# Appendix A. Period chirp of a grating written with two spherical waves

## A.1 Premises and conventions

Two coherent point sources illuminate a plane, and their interference pattern defines a grating. Its period as a function of position follows from four premises.

1. **Waves.** The light is scalar and monochromatic, with wavelength $\lambda$ in the homogeneous medium above the recording plane and wavenumber $k=2\pi/\lambda$. With the time factor $e^{-i\omega t}$, source $j=1,2$ produces at distance $r_j$ the field
$$U_j=\frac{A_j}{r_j}\,e^{i(kr_j+\varphi_j)},$$
where the amplitudes $A_j>0$ and the phases $\varphi_j$ are constants. The pattern is the intensity of the sum of these two incident fields.

2. **Recording plane.** The pattern is recorded on the plane $z=0$. The origin is the field centre, and the $z$ axis is the normal that points towards the sources.

3. **Sources.** Both sources lie at the distance $L$ from the field centre, in directions that make the angles $-\theta$ and $+\theta$ with the normal, where $0<\theta<\pi/2$. Their positions are
$$S_1=(-a,0,h),\qquad S_2=(a,0,h),\qquad a=L\sin\theta,\qquad h=L\cos\theta .$$
Thus $L$ is the slant distance along each central ray, $h$ is the height above the recording plane, and $2\theta$ is the angle between the central rays. The plane $y=0$, which contains both sources and the normal at the origin, is the plane of incidence.

4. **Grating lines.** A grating line is a curve in the recording plane on which the two waves are in phase. We set $\varphi_1=\varphi_2$, so that one line passes through the field centre.

The abbreviations

$$s=\sin\theta,\qquad c=\cos\theta,\qquad u=\frac{x}{L},\qquad v=\frac{y}{L}$$

are used throughout, with $s^2+c^2=1$.

## A.2 Fringe order and local period

By premises 2 and 3, the squared distances from the sources to the point $(x,y,0)$ are

$$r_{1,2}^2=(x\pm a)^2+y^2+h^2=L^2\pm 2Lsx+x^2+y^2, \tag{A1}$$

where the upper sign belongs to source 1 and $a^2+h^2=L^2$ has been used. By premise 1 the intensity is proportional to

$$|U_1+U_2|^2=\frac{A_1^2}{r_1^2}+\frac{A_2^2}{r_2^2}+\frac{2A_1A_2}{r_1r_2}\cos\left[k(r_1-r_2)+\varphi_1-\varphi_2\right]. \tag{A2}$$

With $\varphi_1=\varphi_2$ the argument of the cosine is $2\pi N$, where

$$N(x,y)=\frac{r_1-r_2}{\lambda} \tag{A3}$$

is the fringe order. By premise 4 the grating lines are the curves $N=m$ with integer $m$. The amplitudes $A_j$ do not appear in (A3), so the lines so defined are independent of the power ratio of the two sources.

A small step $d\mathbf{l}$ in the recording plane changes the order by $\nabla N\cdot d\mathbf{l}$, where $\nabla=(\partial_x,\partial_y)$. The gradient is perpendicular to the lines, and its magnitude is the number of lines per unit length in that direction. The local period is defined as the reciprocal of this number:

$$p(x,y)=\frac{1}{|\nabla N|}. \tag{A4}$$

A constant phase difference $\varphi_1-\varphi_2$ would add a constant to $N$ and drop out of the gradient. The choice of phase in premise 4 therefore has no effect on $p$.

According to (A1), both distances are even functions of $y$. Hence $\partial_yN=0$ on the line $y=0$, where the recording plane meets the plane of incidence. The grating lines cross this line at right angles, and on it

$$p(x)\equiv p(x,0)=\frac{1}{|\partial_xN|}.$$

This continuous function is tied to the spacing of the discrete lines by the mean value theorem. If neighbouring lines cross the $x$ axis at $x_m$ and $x_{m+1}$, the order changes by one between them, so that $|\partial_xN|\,|x_{m+1}-x_m|=1$ at some intermediate point. The distance between neighbouring lines thus equals $p(x)$ at a point between them.

## A.3 Closed form in the plane of incidence

On $y=0$, differentiation of (A1) gives $\partial_xr_{1,2}=(x\pm a)/r_{1,2}$. Inserting this in (A3) yields

$$\lambda\,\partial_xN=\frac{x+a}{\sqrt{(x+a)^2+h^2}}-\frac{x-a}{\sqrt{(x-a)^2+h^2}} .$$

The function $t/\sqrt{t^2+h^2}$ increases strictly with $t$, and $x+a>x-a$. The right-hand side is therefore positive for every $x$, and the modulus in the definition of $p$ can be dropped:

$$p(x)=\lambda\left[\frac{x+a}{\sqrt{(x+a)^2+h^2}}-\frac{x-a}{\sqrt{(x-a)^2+h^2}}\right]^{-1}. \tag{A5}$$

Let $\alpha_1$ and $\alpha_2$ be the local angles of incidence of the two rays, each signed so that it equals $\theta$ at the field centre. Then $\sin\alpha_1=(a+x)/r_1$ and $\sin\alpha_2=(a-x)/r_2$, and (A5) reads

$$p(x)=\frac{\lambda}{\sin\alpha_1+\sin\alpha_2}. \tag{A6}$$

At $x=0$ both distances equal $L$ and both sines equal $s$. The central period is consequently

$$p_0=\frac{\lambda}{2\sin\theta}. \tag{A7}$$

Two properties of $p(x)$ follow without any expansion. First, replacing $x$ by $-x$ exchanges $\alpha_1$ and $\alpha_2$, so $p$ is an even function and its Taylor series contains no odd powers. Second, one more differentiation gives $\partial_x^2r_j=h^2/r_j^3$ and hence

$$\lambda\,\partial_x^2N=h^2\left(\frac{1}{r_1^3}-\frac{1}{r_2^3}\right). \tag{A8}$$

For $x>0$ we have $r_1>r_2$, and (A8) is negative. The line density then falls with increasing $x$, and the period rises. Together with the evenness of $p$, this shows that $p_0$ is the smallest period on the line and that $p$ grows monotonically with $|x|$ on both sides.

## A.4 Expansion about the field centre

### The distances

On $y=0$ both distances are given by one dimensionless function:

$$r_1=L\,\rho(u),\qquad r_2=L\,\rho(-u),\qquad \rho(u)=\sqrt{1+2su+u^2}.$$

The period involves one derivative of the distances, so its second-order term requires $\rho$ to third order. We carry $\rho$ to fifth order, which also supplies the next term of the period. With $w=2su+u^2$ the binomial series is

$$\sqrt{1+w}=1+\frac{w}{2}-\frac{w^2}{8}+\frac{w^3}{16}-\frac{5w^4}{128}+\frac{7w^5}{256}+O(w^6).$$

To fifth order in $u$, the powers of $w$ are

$$\begin{aligned}
w^2&=4s^2u^2+4su^3+u^4,\\
w^3&=8s^3u^3+12s^2u^4+6su^5+O(u^6),\\
w^4&=16s^4u^4+32s^3u^5+O(u^6),\\
w^5&=32s^5u^5+O(u^6).
\end{aligned}$$

The coefficient of $u$ in $\rho$ is $s$. Collecting the higher powers and using $1-s^2=c^2$ gives

$$\begin{aligned}
u^2:&\quad \tfrac12-\tfrac12s^2=\tfrac12c^2,\\
u^3:&\quad -\tfrac12s+\tfrac12s^3=-\tfrac12sc^2,\\
u^4:&\quad -\tfrac18+\tfrac34s^2-\tfrac58s^4=\tfrac18c^2(5s^2-1),\\
u^5:&\quad \tfrac38s-\tfrac54s^3+\tfrac78s^5=\tfrac18sc^2(3-7s^2).
\end{aligned}$$

The expansion is therefore

$$\rho(u)=1+su+\frac{c^2}{2}u^2-\frac{sc^2}{2}u^3+\frac{c^2(5s^2-1)}{8}u^4+\frac{sc^2(3-7s^2)}{8}u^5+O(u^6). \tag{A9}$$

### The fringe order

In the difference $\rho(u)-\rho(-u)$ the even powers cancel and the odd powers double. In particular the quadratic terms of the two waves cancel, and the first departure from a uniform grating comes from the cubic terms. Each odd term contains the factor $s$, and $2sLu/\lambda=x/p_0$ by (A7). Equation (A3) becomes

$$N(x,0)=\frac{x}{p_0}\left[1-\frac{c^2}{2}u^2+\frac{c^2(3-7s^2)}{8}u^4+O(u^6)\right]. \tag{A10}$$

Since $\partial_x(xu^n)=(n+1)u^n$, the line density is

$$\partial_xN=\frac{1}{p_0}\left[1-\frac{3c^2}{2}u^2+\frac{5c^2(3-7s^2)}{8}u^4+O(u^6)\right]. \tag{A11}$$

### The period

Write the bracket in (A11) as $1-\eta$, with $\eta$ of order $u^2$, and use $1/(1-\eta)=1+\eta+\eta^2+O(\eta^3)$. The coefficient of $u^2$ in the reciprocal is $3c^2/2$. The coefficient of $u^4$ receives one contribution from $\eta^2$ and one from $\eta$:

$$\frac{9c^4}{4}-\frac{5c^2(3-7s^2)}{8}=\frac{c^2}{8}\left[18(1-s^2)-15+35s^2\right]=\frac{c^2(3+17s^2)}{8}.$$

Hence

$$\frac{p(x)}{p_0}=1+\frac{3c^2}{2}u^2+\frac{c^2(3+17s^2)}{8}u^4+O(u^6). \tag{A12}$$

To second order in $x/L$, the period along the line in the plane of incidence is

$$\boxed{\;p(x)=p_0\left[1+\frac32\left(\frac{x}{L}\right)^2\cos^2\theta\right],\qquad p_0=\frac{\lambda}{2\sin\theta}\;} \tag{A13}$$

This holds under premises 1 to 4 for $|x|\ll L$. By (A12), the ratio of the first omitted term to the chirp term retained is $(3+17s^2)u^2/12$, which is less than $5u^2/3$ for all admitted angles. For a given wavelength and central period the angular factor is fixed by (A7) as $\cos^2\theta=1-\lambda^2/(4p_0^2)$. The chirp at a given position is then set by $L$ and falls as $1/L^2$.

The same expansion shows how the two rays contribute. Since $\sin\alpha_{1,2}=\rho'(\pm u)$, with the prime denoting the derivative with respect to the argument, (A9) gives

$$\sin\alpha_{1,2}=s\pm c^2u-\tfrac32sc^2u^2+O(u^3).$$

To first order one ray gains as much transverse wave number as the other loses, and the sum in (A6) is unchanged. To second order both lose the fraction $\tfrac32c^2u^2$, and the period increases by that fraction.

### Convergence

The radicand $\rho^2=(u+s)^2+c^2$ vanishes at the complex points $u=-s\pm ic$, which have modulus one. Both $\rho(u)$ and $\rho(-u)$ are therefore analytic in the disc $|u|<1$. The period is $\lambda/[\rho'(u)+\rho'(-u)]$, so it is analytic in the same disc provided that the denominator has no zero there. A zero would require $\rho'(u)^2=\rho'(-u)^2$. Because $\rho'^2=1-c^2/\rho^2$, this implies $\rho(u)^2=\rho(-u)^2$, that is, $u=0$. At that point the denominator equals $2s$, which is not zero. The series (A12) thus converges for $|x|<L$.

## A.5 Positions of the lines

The period errors of successive lines add up to a displacement, which can be found in closed form. Let $X=mp_0$ be the position that line $m$ would have in a uniform grating of period $p_0$. By (A3) and (A7), line $m$ obeys

$$r_1-r_2=m\lambda=2sX .$$

The triangle inequality gives $|r_1-r_2|<2a=2sL$, so the lines that exist have $|X|<L$. From (A1), $r_1^2-r_2^2=4Lsx$. For $m\neq0$, division of this by the previous equation gives $r_1+r_2=2Lx/X$, which shows that $x$ and $X$ have the same sign. Half the sum of the two relations is

$$r_1=sX+\frac{Lx}{X}.$$

We square this and equate it to (A1). The terms $2Lsx$ cancel, leaving

$$x^2\left(\frac{L^2}{X^2}-1\right)=L^2+y^2-s^2X^2 .$$

Solving for $x$ and writing $L^2-s^2X^2=(L^2-X^2)+c^2X^2$, we obtain

$$x_m(y)=X\sqrt{1+\frac{c^2X^2+y^2}{L^2-X^2}}. \tag{A14}$$

The central line $m=0$ is the straight line $x=0$, which (A14) also describes. Every other line is a branch of a hyperbola that bends away from the central line. For $|X|\ll L$ and $|y|\ll L$, expansion of the root gives the displacement from the uniform grating to leading order:

$$\delta=x_m-X=\frac{X\,(c^2X^2+y^2)}{2L^2}. \tag{A15}$$

On $y=0$ the displacement is directed outward and grows as the cube of the distance from the centre. Treating $m$ as a continuous variable, we have $p=dx_m/dm=p_0\,dx_m/dX$, and (A15) gives $p=p_0[1+3c^2X^2/(2L^2)]$. Since $X$ and $x$ differ in third order, this reproduces (A13) by a route that does not use the series (A9).

### Mean period and residual distortion

The interval $-W\le x\le W$ on $y=0$ contains $2N(W,0)$ periods. Its mean period $\bar p$ is its length divided by this number, and (A10) gives, to second order,

$$\bar p=\frac{W}{N(W,0)}=p_0\left[1+\frac{c^2W^2}{2L^2}\right]. \tag{A16}$$

The mean period exceeds $p_0$ by one third of the excess at the ends of the interval.

A change of the reference period removes part of the cubic displacement. Relative to a uniform grating of period $p_0(1+\beta)$, the displacement on $y=0$ is $\delta-\beta X$. For the lines with $|X|\le W$, put $t=X/W$ and choose $\beta=3c^2W^2/(8L^2)$. Then (A15) gives

$$\delta-\beta X=\frac{c^2W^3}{8L^2}\,(4t^3-3t). \tag{A17}$$

The polynomial $4t^3-3t$ reaches its extreme values $\pm1$ with alternating signs at $t=-1,-\tfrac12,\tfrac12,1$. By Chebyshev's alternation theorem, no other choice of period and offset gives a smaller maximum deviation from the cubic. To this order, the residual distortion relative to the best uniform grating is therefore $c^2W^3/(8L^2)$, one quarter of the displacement (A15) at $X=W$.

### Usable field

Suppose that the period may exceed $p_0$ by at most $\Delta p_{\max}$, and that a line may depart from $X=mp_0$ by at most $\delta_{\max}$. On $y=0$, (A13) and (A15) then limit the half-width of the field, to leading order, to

$$W_p=\frac{L}{c}\sqrt{\frac{2\,\Delta p_{\max}}{3p_0}},\qquad W_\delta=\left(\frac{2L^2\delta_{\max}}{c^2}\right)^{1/3}, \tag{A18}$$

respectively. The first limit grows in proportion to $L$ and the second in proportion to $L^{2/3}$.

## A.6 Points outside the plane of incidence

For general $y$, the identity $r_1-r_2=4Lsx/(r_1+r_2)$ turns (A3) into

$$N=\frac{x}{p_0}\,\frac{2L}{r_1+r_2}.$$

The binomial series, now with $w=\pm2su+u^2+v^2$, gives $r_{1,2}/L=1\pm su+\tfrac12(c^2u^2+v^2)$ to second order. The sum $r_1+r_2$ is even in $u$ and in $v$, so its next terms are of fourth order. Denoting terms of fourth and higher order in $u$ and $v$ by $O_4$, we find

$$N=\frac{x}{p_0}\left[1-\tfrac12\left(c^2u^2+v^2\right)+O_4\right].$$

The components of the gradient are

$$p_0\,\partial_xN=1-\tfrac32c^2u^2-\tfrac12v^2+O_4,\qquad p_0\,\partial_yN=-uv+O_4 .$$

The $y$ component enters $|\nabla N|$ through its square, which is of fourth order. It leaves the second-order period unchanged but turns the normal to the lines through an angle $\psi$, measured from the $x$ axis towards the $y$ axis, with $\tan\psi=\partial_yN/\partial_xN$. To second order,

$$p(x,y)=p_0\left[1+\frac{3c^2x^2+y^2}{2L^2}\right],\qquad \psi=-\frac{xy}{L^2}. \tag{A19}$$

The contours of equal period are ellipses about the field centre, whose semi-axes along $y$ and along $x$ are in the ratio $\sqrt3\cos\theta$. On $y=0$ the rotation vanishes and (A19) reduces to (A13).

## A.7 Unequal source distances

The evenness of $p(x)$ rests on the equal distances of premise 3. To relax that premise, keep the directions of the sources and place them at $L_1=L-d/2$ and $L_2=L+d/2$. On $y=0$ we then have $r_1=L_1\rho(x/L_1)$ and $r_2=L_2\rho(-x/L_2)$, and (A9) gives

$$r_1-r_2=-d+2sx+\frac{c^2x^2}{2}\left(\frac1{L_1}-\frac1{L_2}\right)-\frac{sc^2x^3}{2}\left(\frac1{L_1^2}+\frac1{L_2^2}\right)+O(x^4).$$

At fixed $\theta$, treat $d/L$ and $x/L$ as small quantities of the same order. The two brackets are then $d/L^2$ and $2/L^2$ to leading order. Differentiation with respect to $x$ and division by $\lambda=2sp_0$ give

$$p_0\,\partial_xN=1+\frac{c^2xd}{2sL^2}-\frac{3c^2x^2}{2L^2}.$$

Taking the reciprocal and completing the square, we obtain to second order

$$p(x)=p_0\left[1+\frac{3c^2}{2L^2}\left((x-x_0)^2-x_0^2\right)\right],\qquad x_0=\frac{d}{6\sin\theta}. \tag{A20}$$

The mismatch leaves the curvature of the parabola and the period at the origin unchanged. It moves the minimum of the period by $x_0$ towards the side of the more distant source.

## A.8 Numerical illustration

Consider a metrology grating with a central period of 400 nm, written at a wavelength of 351 nm. Equation (A7) gives $\sin\theta$ = 0.4387, so that $\theta$ = 26.02° and $\cos^2\theta$ = 0.8075. For the model exposure system we assume a source distance $L$ = 1 m and a field half-width $W$ = 50 mm. The results below belong to this model.

The table compares the expansions with the closed forms at three positions on $y=0$. In the last two rows the position is the nominal one, $X$.

| Distance from the centre (mm) | 10 | 25 | 50 |
|---|---|---|---|
| $p-p_0$ to second order, (A13) (pm) | 48.45 | 302.81 | 1211.25 |
| $p-p_0$ in closed form, (A5) (pm) | 48.45 | 302.91 | 1212.83 |
| Closed form minus second order (pm) | 0.00253 | 0.0989 | 1.58 |
| Fourth-order term of $p$, from (A12) (pm) | 0.00253 | 0.0989 | 1.58 |
| $\delta$ to leading order, (A15) (µm) | 0.4037 | 6.309 | 50.47 |
| $\delta$ in closed form, (A14) (µm) | 0.4038 | 6.312 | 50.57 |

At the edge of the field, (A13) gives a period of 401.21 nm, which exceeds $p_0$ by 0.303 %. This excess falls short of the closed-form excess by 0.130 % of the latter. At all three positions the fourth-order term accounts for the difference to better than one percent.

The parabola (A13) follows the closed-form period (A5) well beyond the field edges $x=\pm W$ and then falls below it, missing 11 % of the excess $p-p_0$ at $|x|=L/2$. The fourth-order term of (A12) removes most of this gap over the whole range shown. All three curves give the period on $y=0$ for $\lambda$ = 351 nm, $p_0$ = 400 nm and $L$ = 1 m.

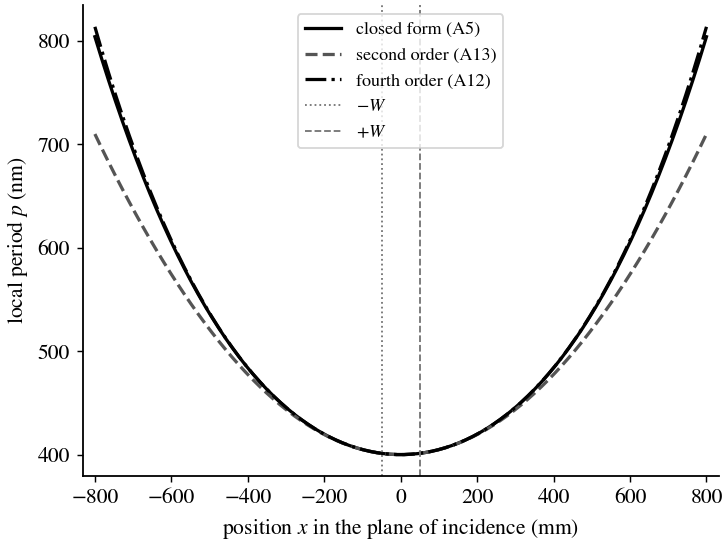

The accumulated displacement (A15) at the edge is 50.5 µm, or 126 periods. The mean period (A16) over the full width is 400.40 nm, and the residual distortion (A17) relative to the best uniform grating is 12.6 µm. At the same distance $W$ from the centre along $y$, (A19) gives a period excess of 0.500 nm. At the corners of a square field of half-width $W$, the lines are turned through an angle of magnitude 0.00250 rad. An assumed mismatch $d$ = 10 mm between the source distances moves the minimum of the period by 3.80 mm, according to (A20).

Finally, assume a period tolerance $\Delta p_{\max}$ = 10 pm and a placement tolerance $\delta_{\max}$ = 10 nm. Equation (A18) gives the usable half-widths $W_p$ = 4.54 mm and $W_\delta$ = 2.91 mm, so the placement tolerance is the stricter of the two. Solved for $L$, the same equations show that the full half-width of 50 mm along the line in the plane of incidence requires a source distance of 11.0 m to meet the period tolerance and of 71.0 m to meet the placement tolerance.